# Mach–Zehnder array Fourier spectrometer: resolution, unambiguous range and their limits

**Problem.** A silica-on-silicon array analyses a water vapour line near 1364 nm. It has $N$ Mach–Zehnder interferometers with length imbalances $\Delta L_j=j\,\delta L$, where $j=1,\dots,N$ and $\Delta L_{\max}=N\,\delta L$. Both outputs of each interferometer are detected, which yields cosine interferograms. Find the resolution and the alias-free frequency range. Then find how each parameter limits them, with leading corrections and crossovers.

**Data.** The device is a model. Quantities marked "assumed" are model parameters.

| Quantity | Value | Status |
|---|---|---|
| Number of interferometers $N$ | 50 | given |
| Interference order of one step $m$ | 530 | given |
| Band-edge wavelength $\lambda_L$ | 1364.6 nm | given |
| Required band $B$, upward from $\nu_L=c/\lambda_L$ | 150 GHz | given |
| Effective index $n$ at $\nu_L$ | 1.45 | assumed |
| Group index $n_g$ at $\nu_L$ | 1.47 | assumed |
| Lorentzian line width $\Gamma$ (full width at half maximum) | 6 GHz | assumed |
| Waveguide power loss | 0.05 dB/cm | assumed |
| Group-velocity dispersion $\lvert\beta_2\rvert$ | 5 × 10⁻²⁷ s²/m | assumed |
| Thermo-optic coefficient $n'=\partial n/\partial\Theta$ | 1 × 10⁻⁵ K⁻¹ | assumed |

The spectrum analysed is the power absorbed by the vapour, obtained by subtracting the interferograms with vapour from those without it. The vapour path is taken as optically thin and the source spectrum as flat across the line, so this spectrum has the shape of the absorption line.

## 1. Phase and dimensional analysis

The phase difference in interferometer $j$ is $\phi_j=2\pi\nu\,n(\nu)\,j\,\delta L/c$. Choose the step so that $n(\nu_L)\,\delta L=m\lambda_L$ with integer $m$. Write $x=\nu-\nu_L$ and $n_g=d(\nu n)/d\nu$ at $\nu_L$. To first order in $x$,

$$\phi_j=2\pi jm+2\pi j\,\delta\tau\,x,\qquad \delta\tau=\frac{n_g\,\delta L}{c}.$$

The term $2\pi jm$ drops out of the cosine. With lossless arms and 50:50 couplers the two outputs are $(1\pm\cos\phi_j)/2$ per unit input power. Their difference gives $M_j=\cos(2\pi j\,\delta\tau\,x)$, and their sum gives $M_0=1$.

The speed of light, the group index and the lengths enter through one time,

$$T=N\,\delta\tau=\frac{n_g\,\Delta L_{\max}}{c}.$$

For a monochromatic line, every frequency width of the instrument therefore has the form $C(N)/T$. A line width $\Gamma$ adds one dimensionless group, $\Gamma T$. What remains is to find the functions of $N$ and $\Gamma T$.

## 2. Resolution

Reconstruct the spectrum with trapezoidal weights $w_0=w_N=\tfrac12$ and $w_j=1$ otherwise:

$$G(x)=\frac2N\sum_{j=0}^{N}w_jM_j\cos(2\pi j\,\delta\tau\,x).$$

For a unit line at $x_0$ the product of cosines splits into a line and a mirror image, $G(x)=D(x-x_0)+D(x+x_0)$. Summing the geometric series gives

$$D(x)=\frac1N\sum_{j=0}^{N}w_j\cos(2\pi j\,\delta\tau\,x)=\frac{\sin(2\pi Tx)\,\cot(\pi\,\delta\tau\,x)}{2N}.$$

The peak value is $D(0)=1$, and the first zeros lie at $x=\pm1/(2T)$. The full width between them is

$$\boxed{R=\frac1T=\frac{c}{n_g\,\Delta L_{\max}}}$$

This width is the resolution used below. Two equal lines a distance $R$ apart, with their mirror images left out, give a reconstructed value of zero midway between them.

**Large $N$ at fixed $T$.** With $s=2\pi Tx$, the expansion of the cotangent gives

$$D=\frac{\sin s}{s}\left(1-\frac{s^2}{12N^2}+\dots\right).$$

Let $s_0=$ 1.8955 be the first positive root of $\sin s/s=\tfrac12$. The slope of $\sin s/s$ there is $-(\tfrac12-\cos s_0)/s_0$. Setting $D=\tfrac12$ and solving to order $1/N^2$ yields the full width at half maximum

$$W_0=\frac R\pi\left[s_0-\frac{s_0^3}{24\,(\frac12-\cos s_0)\,N^2}+\dots\right].$$

The leading value is 0.6034 $R$, and the coefficient of $-1/N^2$ in the bracket is 0.346.

**Smallest $N$.** For $N=1$ the line shape is $D=\cos^2(\pi\,\delta\tau\,x)$, so $W_0=R/2$.

**Crossover between one peak and two.** For large $N$, the midpoint of two equal lines changes from a maximum to a minimum where $D''=0$ at half their separation. The condition is $(2-s^2)\sin s=2s\cos s$, with first positive root $s_1=$ 2.0816. The separation is $s_1R/\pi$, or 0.6626 $R$. Lines $R/2$ apart therefore merge, while lines $R$ apart are separate.

The same condition governs a line and its mirror image. A line closer to $x=0$ than half this separation is reconstructed as a single peak centred on $x=0$.

## 3. Alias-free range

Since $j$ is an integer and the cosine is even, the offsets $x$, $-x$ and $x+1/\delta\tau$ give identical data. The data are thus mirror-symmetric about every multiple of

$$\boxed{F=\frac{1}{2\,\delta\tau}=\frac{c}{2n_g\,\delta L}=\frac N2\,R}$$

**No longer range is possible.** Any interval longer than $F$ has a mirror point in its interior, so it contains pairs of frequencies that the data cannot tell apart.

**The range $0\le x\le F$ suffices.** There $M_1/M_0=\cos(2\pi\,\delta\tau\,x)$ falls monotonically, so it fixes the position of a single line. A spectrum of lines on the $N+1$ grid points $x_k=kR/2$ is also recovered. With $C_{jk}=\cos(\pi jk/N)$ and the diagonal weight matrix $w$, the orthogonality of the cosines reads $CwCw=\tfrac N2\,\mathbb 1$, so $C$ has an inverse.

If the sines are measured as well, the data are $e^{2\pi ij\,\delta\tau\,x}$. The mirror symmetry disappears, the period $1/\delta\tau$ remains, and the range doubles to $NR$.

## 4. Number of interferometers

Keep $\Delta L_{\max}$ and the required band $B$ fixed. The condition $F=B$ gives the crossover

$$N_B=\frac{2B}{R}=\frac{2n_g\,\Delta L_{\max}B}{c}.$$

- **$N\ge N_B$:** no two frequencies within the band are aliases of each other. More interferometers extend $F$ in proportion to $N$ and leave $R$ unchanged.
- **$N<N_B$:** a line with $F<x\le2F$ appears at $2F-x$. If $B\le2F$, a line at the far end of the band is displaced by $2(B-F)=(N_B-N)R$. Each missing interferometer thus adds one resolution width to this displacement.

The order also bounds $N$. Since $\delta L=m\lambda_L/n$ with $m\ge1$, it follows that $N\le n\,\Delta L_{\max}/\lambda_L$.

## 5. Maximum imbalance and line width

Let the line be a normalised Lorentzian of full width $\Gamma$. Its cosine transform, with the frequency integral extended over the whole axis, multiplies the interferogram by $e^{-\pi\Gamma\tau}$ at delay $\tau$. Take $N\to\infty$ at fixed $T$ and leave out the mirror image. With $g=\pi\Gamma T$ and $p=2\pi T(x-x_0)$,

$$G=\int_0^1e^{-gt}\cos(pt)\,dt=\frac{g+e^{-g}(p\sin p-g\cos p)}{g^2+p^2}.$$

The peak is $(1-e^{-g})/g$. If $p_h$ is the half-maximum point, the reconstructed full width is $W=p_h/(\pi T)$.

**Short imbalance, $g\ll1$.** To first order in $g$ the peak is $1-g/2$, and

$$G=\frac{\sin p}{p}-g\left[\frac{\sin p}{p}-\frac{1-\cos p}{p^2}\right].$$

Setting $G$ to half the peak and expanding about $p=s_0$ gives

$$W=\frac{s_0}{\pi}R+\kappa\,\Gamma,\qquad \kappa=\frac{s_0}{\frac12-\cos s_0}\left[\frac{1-\cos s_0}{s_0^2}-\frac14\right].$$

Here $\kappa=$ 0.271. The instrument sets the width, which scales as $1/\Delta L_{\max}$.

**Long imbalance, $g\gg1$.** The half-maximum point tends to $p=g$. Expanding about it gives

$$W=\Gamma\left[1+e^{-g}(1+\sin g-\cos g)+\dots\right].$$

The line now sets the width, and the correction from truncation decays exponentially with $\Delta L_{\max}$.

**Crossover.** The two leading widths are equal at

$$\Delta L_\Gamma=\frac{s_0\,c}{\pi n_g\Gamma}.$$

The reconstructed width first falls along the short-imbalance result and then levels off at the line width $\Gamma$; at $\Delta L_\Gamma$, where the two leading widths cross, it still lies above both. The full curve is $W$ from the half-maximum condition against $\Delta L_{\max}$, for $N\to\infty$ without loss or mirror image, with $\Gamma=$ 6 GHz and $n_g=$ 1.47 held fixed.

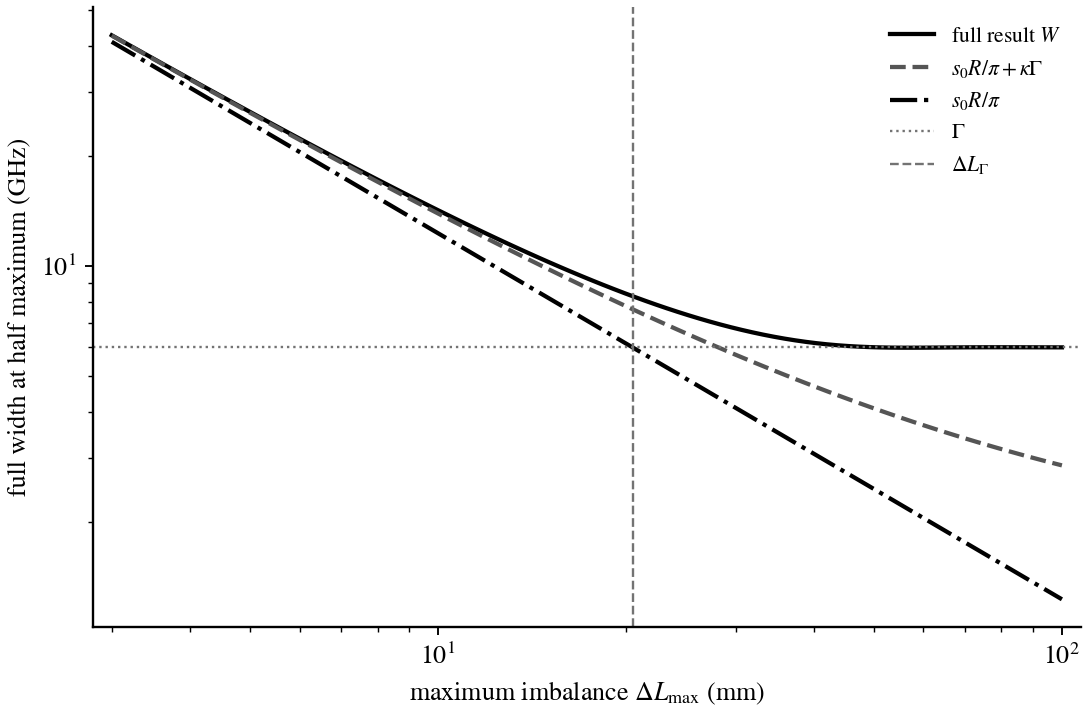

At fixed $N$, a longer imbalance also shrinks the range. The condition $F=B$ sets an upper length $\Delta L_B=Nc/(2n_gB)$. A design with $\Delta L_\Gamma<\Delta L_{\max}<\Delta L_B$ exists if

$$N>\frac{2s_0}{\pi}\frac B\Gamma .$$

## 6. Waveguide loss

Let $a$ be the power attenuation coefficient. The extra length reduces the field in the long arm by $r=e^{-a\Delta L_j/2}$. The outputs become $(1+r^2\pm2r\cos\phi_j)/4$, and their difference is $r\cos\phi_j$. This factor has the same form as $e^{-\pi\Gamma\tau}$, so loss acts as an added Lorentzian width

$$\Gamma_a=\frac{a\,c}{2\pi n_g},\qquad \Gamma\to\Gamma+\Gamma_a .$$

The input power follows from the sum of the outputs, $(1+r^2)/2$ per unit input, once $a$ is known.

For a monochromatic line, section 5 gives both regimes with $g=a\,\Delta L_{\max}/2$. The width is $s_0R/\pi+\kappa\Gamma_a$ for small loss and tends to $\Gamma_a$ for large loss. The crossover length is $\Delta L_a=2s_0/a$, in which the group index cancels.

## 7. Group index and dispersion

**Calibration error.** If the reconstruction uses $n_g(1+\epsilon)$ in place of $n_g$, a line at $x$ is read at $x/(1+\epsilon)=x(1-\epsilon+\dots)$. To first order the error at the far end of the alias-free range, $x=F$, is $F\lvert\epsilon\rvert$. It equals $R$ at $\lvert\epsilon\rvert=2/N$, so the required relative accuracy tightens in proportion to $1/N$.

**Dispersion.** Keep the quadratic term of the propagation constant, with $\beta_2$ its second derivative with respect to angular frequency. The phase per unit imbalance, apart from its value at $\nu_L$, is

$$\frac{2\pi n_g x}{c}+2\pi^2\beta_2x^2=\frac{2\pi n_g}{c}\left(x+\frac{\pi c\beta_2}{n_g}x^2\right).$$

The phase remains proportional to $j$. A monochromatic line keeps its shape on the reconstructed axis and is displaced by $\pi c\beta_2x^2/n_g$. At $x=F=NR/2$ the displacement has magnitude $R$ when

$$N_\beta=\sqrt{\frac{4n_g^2\,\Delta L_{\max}}{\pi c^2\lvert\beta_2\rvert}} .$$

For $N\ll N_\beta$ the linear frequency axis holds to within a small fraction of $R$. For $N\gg N_\beta$, within the quadratic model, the axis has to be remapped.

## 8. Temperature

In the model, the waveguide length follows the silicon substrate. Its linear expansion coefficient is $\alpha_s=$ 2.6 ppm/K at 293 K (compiled value, Kaye and Laby Online). The assumed $n'$ includes the effect of film stress on the index.

A temperature change $\Delta\Theta$ changes the phase at $\nu_L$ by $2\pi\nu_Lj\,\delta L\,(n'+n\alpha_s)\Delta\Theta/c$ to first order. This is again proportional to $j$, so the reconstructed spectrum shifts by

$$\Delta x=\frac{\nu_L\,(n'+n\alpha_s)}{n_g}\,\Delta\Theta .$$

The shift equals $R$ at

$$\Delta\Theta_R=\frac{\lambda_L}{\Delta L_{\max}\,(n'+n\alpha_s)} .$$

Here the group index cancels. A longer imbalance sharpens the resolution and narrows the temperature tolerance by the same factor.

## 9. Numbers for the model array

The step is $\delta L=m\lambda_L/n=$ 498.8 µm, which gives $\Delta L_{\max}=$ 24.94 mm.

- **Resolution:** $R=$ 8.18 GHz. With $\lvert d\lambda/d\nu\rvert=\lambda^2/c$ this is 50.8 pm at the band edge.
- **Range:** $F=$ 204 GHz, from 1364.6 nm down to 1363.33 nm. The line at 1364 nm lies inside, at $x_0=$ 96.6 GHz.
- **Reconstructed line width:** with $\Gamma+\Gamma_a$ the parameter is $g=$ 2.32. The half-maximum condition of section 5, solved numerically, gives $W=$ 7.41 GHz. The sum over the actual number of interferometers, also without the mirror image, gives 7.41 GHz.

| Effect | Crossover | Value | Array value |
|---|---|---|---|
| Aliasing in band $B$ | $N_B$ | 36.7 | $N=$ 50 |
| Line resolved | $\Delta L_\Gamma$ | 20.5 mm | 24.9 mm |
| Range covers $B$ | $\Delta L_B$ | 34.0 mm | 24.9 mm |
| Loss broadening | $\Delta L_a$ | 3.29 m | $\Gamma_a=$ 37.4 MHz |
| Index calibration | $\lvert\epsilon\rvert=2/N$ | 4 % | – |
| Dispersion | $N_\beta$ | 1.24 × 10⁴ | displacement at $x=F$: 134 kHz |
| Temperature | $\Delta\Theta_R$ | 3.97 K | drift 2.06 GHz/K |

The imbalance lies between $\Delta L_\Gamma$ and $\Delta L_B$. The model array therefore meets both conditions of section 5: its instrumental width is below the line width, and its alias-free range covers the required band.